# Choosing the wavelength for proximity X-ray exposure

In proximity exposure a mask lies a gap $g$ above the resist, and X-rays of wavelength $\lambda$ print its shadow. Diffraction across the gap blurs a shadow edge more as $\lambda$ grows. Photoelectrons released in the resist blur it more as $\lambda$ shrinks. The problems below derive both blurs, combine them, find the wavelength of least total blur, and apply the result to an aluminium K-alpha source.

**Conventions.** The mask edge is at $x=0$, with the open side at $x>0$. The blur $w$ of an edge is the full dose step divided by the slope of the dose at $x=0$:

$$w=\frac{D_0}{(dD/dx)_{x=0}} .$$

Thus $w$ is the width of a straight ramp that has the same step and the same edge slope. A small $w$ means a steep edge. Dose is proportional to intensity.

## Problem 1: Diffraction blur

A monochromatic plane wave of intensity $I_0$ falls at normal incidence on a thin, fully opaque half-plane. Find the blur $w_d$ at distance $g$ in the Fresnel (paraxial) approximation.

### Solution

Apart from a constant phase, the Fresnel integral for the field at the resist is

$$U(x)=\frac{U_0}{\sqrt{i\lambda g}}\int_0^\infty \exp\!\left[\frac{i\pi(x'-x)^2}{\lambda g}\right]dx' .$$

Substitute $t=(x'-x)\sqrt{2/(\lambda g)}$ and define $v=x\sqrt{2/(\lambda g)}$. Since $dx'=\sqrt{\lambda g/2}\,dt$,

$$\frac{I}{I_0}=\frac12|F(v)|^2,\qquad F(v)=\int_{-v}^{\infty}e^{i\pi t^2/2}dt .$$

The integrand is even, so the integral splits into a constant and a part that depends on $v$:

$$F(v)=\int_0^\infty e^{i\pi t^2/2}dt+\int_0^v e^{i\pi t^2/2}dt .$$

For the constant, rotate the path of integration by setting $t=e^{i\pi/4}s$. The integrand becomes a decaying Gaussian:

$$\int_0^\infty e^{i\pi t^2/2}dt=e^{i\pi/4}\int_0^\infty e^{-\pi s^2/2}ds=\frac{e^{i\pi/4}}{\sqrt2}=\frac{1+i}{2}.$$

At the edge, therefore, $F(0)=(1+i)/2$ and $F'(0)=1$. The intensity there is $I_0/4$, and its slope follows from

$$\frac{d}{dv}\frac{I}{I_0}\bigg|_{0}=\mathrm{Re}\,[F^*(0)F'(0)]=\frac12 .$$

Returning to $x$ multiplies this by $dv/dx=\sqrt{2/(\lambda g)}$:

$$\frac{1}{I_0}\frac{dI}{dx}\bigg|_0=\frac{1}{\sqrt{2\lambda g}},\qquad w_d^2=2\lambda g .$$

This has the form $w_d^2=C\lambda g$ with $C$ equal to two. The value of $C$ belongs to the chosen definition of blur. The product $\lambda g$ comes from the scaling of the Fresnel integral, so another edge criterion at a fixed value or slope in $v$ changes $C$ and leaves $\lambda g$ in place.

## Problem 2: Photoelectron blur

In a model resist, each absorbed photon gives its full energy $E$ to one photoelectron. The electrons turn an ideal dose step into an edge of blur

$$w_p=w_1\left(\frac{E}{E_1}\right)^q .$$

The model parameters are an assumed exponent $q=1.75$ and an assumed blur $w_1=40$ nm at an assumed reference energy $E_1=1000$ eV. Express $w_p$ as a power of the wavelength.

### Solution

The photon energy is $E=hc/\lambda$. Let $\lambda_1=hc/E_1$ be the wavelength that belongs to the reference energy. Then $E/E_1=\lambda_1/\lambda$, and

$$w_p=w_1\left(\frac{\lambda_1}{\lambda}\right)^q=A\lambda^{-q},\qquad A=w_1\lambda_1^q .$$

For the reference energy above, $\lambda_1=1.24$ nm.

The coefficient $A$ has the dimension of length to the power $q+1$. In calculations it is convenient to keep the pair $w_1,\lambda_1$, because every power then acts on a pure number.

## Problem 3: Why the squares add

Replace the diffraction edge by a smooth edge with the same full step and the same slope at $x=0$, namely the integral of a Gaussian of standard deviation $a$. Let the photoelectrons spread the dose by a Gaussian of standard deviation $b$, independently of position. Find the total blur $w$.

### Solution

Write the normalised Gaussian as

$$G_a(x)=\frac{1}{\sqrt{2\pi}\,a}e^{-x^2/(2a^2)} .$$

The smooth diffraction edge has slope $D_0G_a(x)$. At $x=0$ this is $D_0/(\sqrt{2\pi}\,a)$, so matching its blur to Problem 1 requires

$$w_d=\sqrt{2\pi}\,a .$$

An ideal step spread by the electrons alone has slope $D_0G_b(x)$, which gives $w_p=\sqrt{2\pi}\,b$.

With both effects present, the dose is the convolution of the smooth edge with $G_b$. Its slope at the mask edge is

$$\frac{1}{D_0}\frac{dD}{dx}\bigg|_0=\int_{-\infty}^{\infty}G_a(y)G_b(y)\,dy .$$

The exponents combine into $-y^2(a^2+b^2)/(2a^2b^2)$. The Gaussian integral then gives

$$\frac{1}{2\pi ab}\sqrt{\frac{2\pi a^2b^2}{a^2+b^2}}=\frac{1}{\sqrt{2\pi(a^2+b^2)}} .$$

The total blur is the reciprocal of this slope:

$$w^2=2\pi(a^2+b^2)=w_d^2+w_p^2 .$$

The quadrature sum thus follows from the two Gaussian premises. With the results of Problems 1 and 2 it becomes

$$w^2(\lambda)=C\lambda g+A^2\lambda^{-2q}.$$

## Problem 4: The optimum wavelength

For fixed positive $C$, $g$, $A$ and $q$, find the wavelength that minimises $w$. Show that it is a minimum, and find how the two blurs share the total there.

### Solution

Since $w$ is positive, minimising $w^2$ also minimises $w$. The first derivative is

$$\frac{d(w^2)}{d\lambda}=Cg-2qA^2\lambda^{-2q-1}.$$

Setting it to zero gives

$$\boxed{\lambda_{\rm opt}=\left(\frac{2qA^2}{Cg}\right)^{1/(2q+1)}}$$

The second derivative, $2q(2q+1)A^2\lambda^{-2q-2}$, is positive for every $\lambda>0$. The function is therefore convex, and its single stationary point is the global minimum.

Multiplying the stationarity condition by $\lambda_{\rm opt}$ shows how the squares are shared:

$$C\lambda_{\rm opt}g=2qA^2\lambda_{\rm opt}^{-2q},\qquad\text{that is}\qquad w_d^2=2q\,w_p^2 .$$

The optimum is a balance of slopes. The two blurs are equal there if $q=1/2$. For the assumed exponent, the squared diffraction blur is 3.5 times the squared photoelectron blur. The least total is

$$w_{\min}^2=Cg\lambda_{\rm opt}\left(1+\frac{1}{2q}\right).$$

The gap enters the optimum through $\lambda_{\rm opt}\propto g^{-1/(2q+1)}$. Doubling the gap multiplies the optimum wavelength by $2^{-1/(2q+1)}$, which is 0.857 in this model.

For numerical work, insert $C$ from Problem 1 and $A=w_1\lambda_1^q$:

$$\lambda_{\rm opt}=\lambda_1\left(\frac{q w_1^2}{g\lambda_1}\right)^{1/(2q+1)} .$$

The bracket is now dimensionless.

## Problem 5: The cost of a fixed emission line

A line source has a fixed wavelength $\lambda_s$. Find the blur penalty when $\lambda_s$ differs from $\lambda_{\rm opt}$, and the gap $g_*$ at which the two coincide.

### Solution

Let $u=\lambda_s/\lambda_{\rm opt}$. By the sharing rule of Problem 4, the squared photoelectron blur at the optimum is $Cg\lambda_{\rm opt}/(2q)$. At the line wavelength, the diffraction term is multiplied by $u$ and the photoelectron term by $u^{-2q}$:

$$w^2=\frac{Cg\lambda_{\rm opt}}{2q}\left(2qu+u^{-2q}\right).$$

Division by $w_{\min}^2$ gives

$$\frac{w^2}{w_{\min}^2}=\frac{2qu+u^{-2q}}{2q+1}.$$

Now set $u=1+\delta$. The linear terms cancel, and to second order in $\delta$

$$\frac{w^2}{w_{\min}^2}=1+q\delta^2,\qquad \frac{w}{w_{\min}}=1+\frac{q\delta^2}{2}.$$

A small mismatch in wavelength therefore enters the blur quadratically.

For the matching gap, set $\lambda_{\rm opt}=\lambda_s$ in the stationarity condition and solve for $g$:

$$g_*=\frac{2qA^2}{C\lambda_s^{2q+1}}=\frac{q\,w_p^2(\lambda_s)}{\lambda_s}\qquad(C\ \text{from Problem 1}).$$

At this gap no other wavelength gives less blur. It is not the gap of least blur for the given line: at fixed wavelength, $w^2=2\lambda_s g+w_p^2$ rises with $g$, so a smaller gap gives a sharper edge. For $g>g_*$ the optimum lies at a shorter wavelength than the line, and for $g<g_*$ at a longer one.

## Problem 6: The largest gap within a blur budget

The total blur may be at most $w_b$. Which wavelength permits the largest gap, and how large is that gap?

### Solution

At the limit of the budget, the quadrature sum gives the permitted gap

$$g(\lambda)=\frac{w_b^2-A^2\lambda^{-2q}}{C\lambda}.$$

Its derivative is

$$\frac{dg}{d\lambda}=\frac{-w_b^2+(2q+1)A^2\lambda^{-2q}}{C\lambda^2}.$$

The numerator falls steadily with $\lambda$ and changes sign once, from positive to negative. The permitted gap is therefore largest at

$$\lambda_b=\left[\frac{(2q+1)A^2}{w_b^2}\right]^{1/(2q)},\qquad g_b=\frac{2q}{2q+1}\,\frac{w_b^2}{C\lambda_b}.$$

This agrees with Problem 4. Inserting $g_b$ into the optimum condition gives

$$\frac{2qA^2}{Cg_b}=\frac{(2q+1)A^2}{w_b^2}\lambda_b=\lambda_b^{2q+1},$$

so $\lambda_b$ is the optimum wavelength for the gap $g_b$. Least blur at a given gap and largest gap at a given blur lead to the same pairing of wavelength and gap.

## Problem 7: An aluminium K-alpha source

An aluminium K-alpha source emits at $\lambda_s=0.834$ nm. Treat its radiation as a monochromatic plane wave, and use the model resist of Problem 2.

1. For a gap of 20 µm, find the blur and compare the line with the optimum wavelength.
2. Find the gap for which the line is the optimum, and compare a short and a long gap.
3. For a blur budget of 150 nm, find the largest gap that the line permits and compare it with the largest gap at a free choice of wavelength.

### Solution

**Part 1.** The photon energy is $hc/\lambda_s=1487$ eV. The two contributions are

$$w_d=\sqrt{2\lambda_s g}=183\ \text{nm},\qquad w_p=w_1\left(\frac{\lambda_1}{\lambda_s}\right)^q=80.1\ \text{nm}.$$

Their quadrature sum is $w=199$ nm. The optimum for this gap is

$$\lambda_{\rm opt}=\lambda_1\left(\frac{q w_1^2}{g\lambda_1}\right)^{1/(2q+1)}=0.764\ \text{nm},$$

with a least blur of 198 nm. The line is longer than the optimum, with $u=1.09$. Its blur exceeds the minimum by 0.63 percent.

Edge blur is plotted against wavelength for the gap of 20 µm and the model resist with $w_1=40$ nm, $E_1=1000$ eV and $q=1.75$, as the total $w$ and its two contributions. The total has a shallow minimum at $\lambda_{\rm opt}$, with a steep rise towards short wavelengths, where photoelectrons dominate, and a gentler one towards long wavelengths, where diffraction does. The two contributions cross at a wavelength shorter than the optimum.

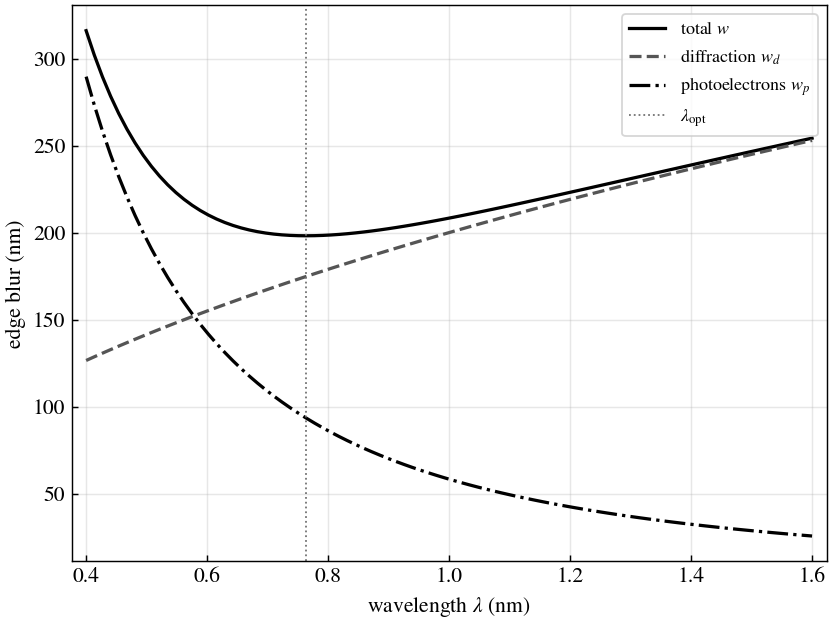

**Part 2.** The matching gap is

$$g_*=\frac{q w_p^2}{\lambda_s}=13.4\ \text{µm}.$$

The formulas of Problems 4 and 5 give the following values for three gaps.

| Gap (µm) | Optimum wavelength (nm) | Blur with the line (nm) | Least blur (nm) | Excess (percent) |
|---:|---:|---:|---:|---:|
| 5 | 1.04 | 121 | 116 | 5.1 |
| 20 | 0.764 | 199 | 198 | 0.63 |
| 40 | 0.655 | 270 | 259 | 4.2 |

At the shortest gap the line is below the optimum wavelength, and photoelectrons cause the excess. At the two larger gaps it is above the optimum, and diffraction causes the excess. The blur itself still falls as the gap is reduced, in agreement with Problem 5.

**Part 3.** With the line wavelength fixed, the budget permits

$$g_s=\frac{w_b^2-w_p^2}{2\lambda_s}=9.65\ \text{µm}.$$

With a free choice of wavelength, Problem 6 gives $\lambda_b=0.895$ nm and $g_b=9.77$ µm. The aluminium line thus gives up 1.3 percent of the largest possible gap.

The permitted gap $g_s$ is smaller than $g_*$, so at the budget limit the optimum wavelength is longer than the line. A change of source to a shorter wavelength would then increase the blur at that gap. A reduction of the gap would lower it.

These blurs and gaps belong to the model resist with its assumed $w_1$, $E_1$ and $q$. For another resist described by the same power law, its own parameters enter the same formulas.